\section{Longest wire needed to link all live cells}

\subsection{Model and dimensional analysis}

A wafer carries $N=n^2$ cells on a square grid of pitch $a$. Cells die independently with probability $q$, where $0<q<1$, and $p=1-q$. Every live cell joins one linear array. Wires may cross any cell, enough tracks exist for all links, and wire length is the Manhattan distance between cell centres. Let $L$ be the smallest attainable value of the longest wire, with $L=0$ for fewer than two live cells.

The pitch is the one independent length, so the distribution of $L/a$ depends on $N$ and $q$ alone. A given set of $A$ cells is entirely dead with probability $q^A=e^{-\beta A}$, where $\beta=\ln(1/q)$. Equating this to $1/N$ gives an area of $\ln N/\beta$ cells and the length scale
\begin{equation}
\Lambda=\sqrt{\frac{\ln N}{\ln(1/q)}}.
\end{equation}

\subsection{Large $N$ at fixed $q$}

\textbf{Upper bound.} Put $s=\lceil\Lambda\rceil$. If $n\ge s(s-1)$, then $n$ is a sum of terms $s$ and $s+1$, which cuts the wafer into blocks with these sides. There are at most $N/s^2$ blocks, each empty with probability at most $q^{s^2}\le 1/N$. Hence some block is empty with probability at most $1/s^2$. Otherwise, visit the blocks in serpentine order. Cells in successive blocks differ by at most $2s+1$ pitches along the step and $s$ across it, so $L\le(3s+1)a$.

\textbf{Lower bound.} Within distance $r$ of a cell with at least $r$ cells between it and the wafer edge in each grid direction lie $\sum_{d=1}^{r}4d=2r(r+1)$ other cells. For $0<\varepsilon<1$, take the largest $r$ with $2r(r+1)\le(1-\varepsilon)\Lambda^2$. The wafer holds $M=\lfloor n/(2r+1)\rfloor^2$ disjoint squares of side $2r+1$. The probability that none has a live centre with all cells within distance $r$ dead is at most
\begin{equation}
\left(1-pq^{2r(r+1)}\right)^M\le\exp\left(-MpN^{\varepsilon-1}\right)\to0,
\end{equation}
because $(2r+1)^2$ grows as $\ln N$. At least two cells are live with probability tending to 1, so an isolated cell forces $L\ge(r+1)a$. Since $\varepsilon$ is arbitrary, for every $\eta>0$
\begin{equation}
\frac{1}{\sqrt2}-\eta\le\frac{L}{a\Lambda}\le3+\eta
\end{equation}
with probability tending to 1 as $N\to\infty$.

\textbf{Leading correction to the block side.} Treat $s$ as continuous and fix the expected number of empty blocks, $(N/s^2)q^{s^2}=\delta$. With $x=\beta s^2$ this reads $x+\ln x=\ln N+\ln(\beta/\delta)$. Since $x/\ln N\to1$,
\begin{equation}
s^2=\frac{\ln N-\ln\ln N+\ln(\beta/\delta)+o(1)}{\beta}.
\end{equation}

\subsection{Small $N$}

For $N=4$, a wire longer than $a$ is needed when the two live cells are diagonal neighbours and in no other case:
\begin{equation}
P(L=2a)=2p^2q^2.
\end{equation}

\subsection{Small $q$ at fixed $N$}

Let $n$ be even. The grid then has a closed tour of unit steps, and deleting one cell leaves a path of unit steps. Thus $L>a$ requires at least two dead cells. Define the probability of at least two events among $N$, each of probability $x$:
\begin{equation}
\begin{aligned}
P_2(x)&=1-(1-x)^N-Nx(1-x)^{N-1}\\
&=\binom N2x^2\left[1-\tfrac23(N-2)x+O(x^2)\right].
\end{aligned}
\end{equation}
Colour the grid as a chessboard. A path of unit steps alternates colours, so two dead cells of one colour, with all others live, force $L>a$. There are $N(N-2)/4$ such pairs, hence
\begin{equation}
\frac{N(N-2)}4q^2(1-q)^{N-2}\le P(L>a)\le P_2(q).
\end{equation}

\subsection{$q$ near 1}

If $N\to\infty$ first, the large-$N$ bounds hold with
\begin{equation}
\Lambda=\sqrt{\frac{\ln N}{p}}\left[1-\frac p4+O(p^2)\right].
\end{equation}
If $p\to0$ at fixed $N$, then $P(L>0)=P_2(p)$, and two live cells give the leading term. Column separation $d$ occurs for $2(n-d)$ ordered column pairs, and rows behave alike. The mean distance between two distinct random cells is therefore
\begin{equation}
\frac{2a}{n^2-1}\sum_{d=1}^{n-1}2d(n-d)=\frac{2na}{3},
\end{equation}
so the mean of $L$ is $\tfrac13n^3(n^2-1)p^2a+O(p^3)$.

\subsection{Crossovers}

\begin{itemize}
\item $\Lambda=1$, where the scale meets the shortest wire, gives $q=1/N$: one dead cell is expected.
\item $\Lambda=n$, where the scale meets the wafer side, gives $q=N^{-1/N}$.
\item $p=1/N$: one live cell is expected, and the bracket in $P_2(p)$ departs from 1 at order unity.
\end{itemize}

\subsection{Laser-linked signal-processor wafer}

For $N=$ 64 and $q=$ 0.4, the scale is $\Lambda=$ 2.13. The first two crossovers lie at $q=$ 0.0156 and $q=$ 0.937, so this wafer lies between them. The expected numbers of dead and live cells are 25.6 and 38.4.

The plot below shows $\Lambda$ against $q/p$ at fixed $N=$ 64, with logarithmic axes that spread out both ends of the range of $q$. The scale meets the shortest wire at $q/p=$ 0.0159 and the wafer side at $q/p=$ 14.9. This wafer, at $q/p=$ 0.667, lies between the two crossings, with $\Lambda$ closer to the shortest wire than to the wafer side.

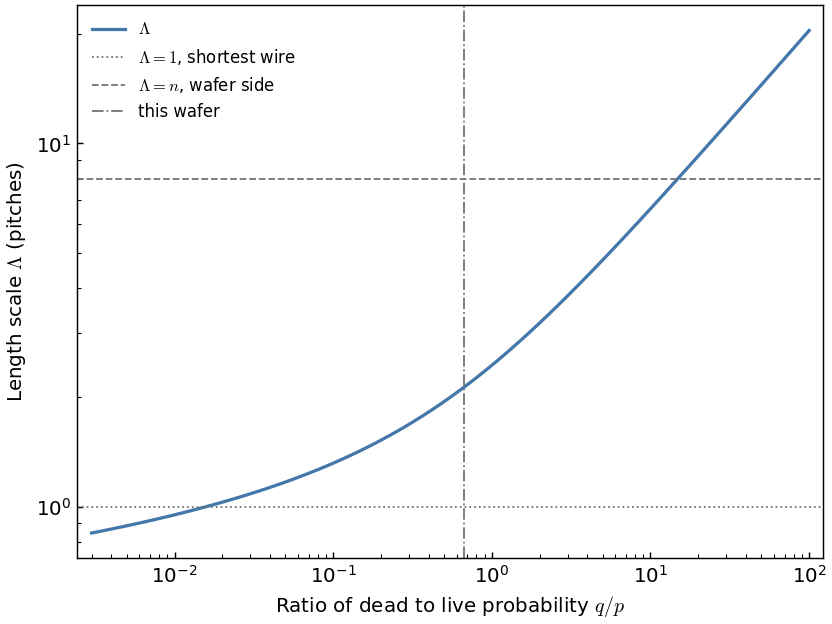

Cut each side as $8=2+3+3$. The nine independent blocks all contain a live cell with probability
\begin{equation}
(1-q^4)(1-q^6)^4(1-q^9)^4,
\end{equation}
which is 0.958. The serpentine then gives $L\le7a$.

For the other side, let $D$ be the difference between the live counts of the two colours, each binomial with 32 trials and success probability $p$. Unit wires require $|D|\le1$, and with $b_k=\binom{32}{k}p^kq^{32-k}$
\begin{equation}
P(|D|\le1)=\sum_{k=0}^{32}b_k^2+2\sum_{k=0}^{31}b_kb_{k+1},
\end{equation}
which is 0.298. Hence $L\ge2a$ with probability at least 0.702. By the union bound, $2a\le L\le7a$ holds with probability at least 0.660.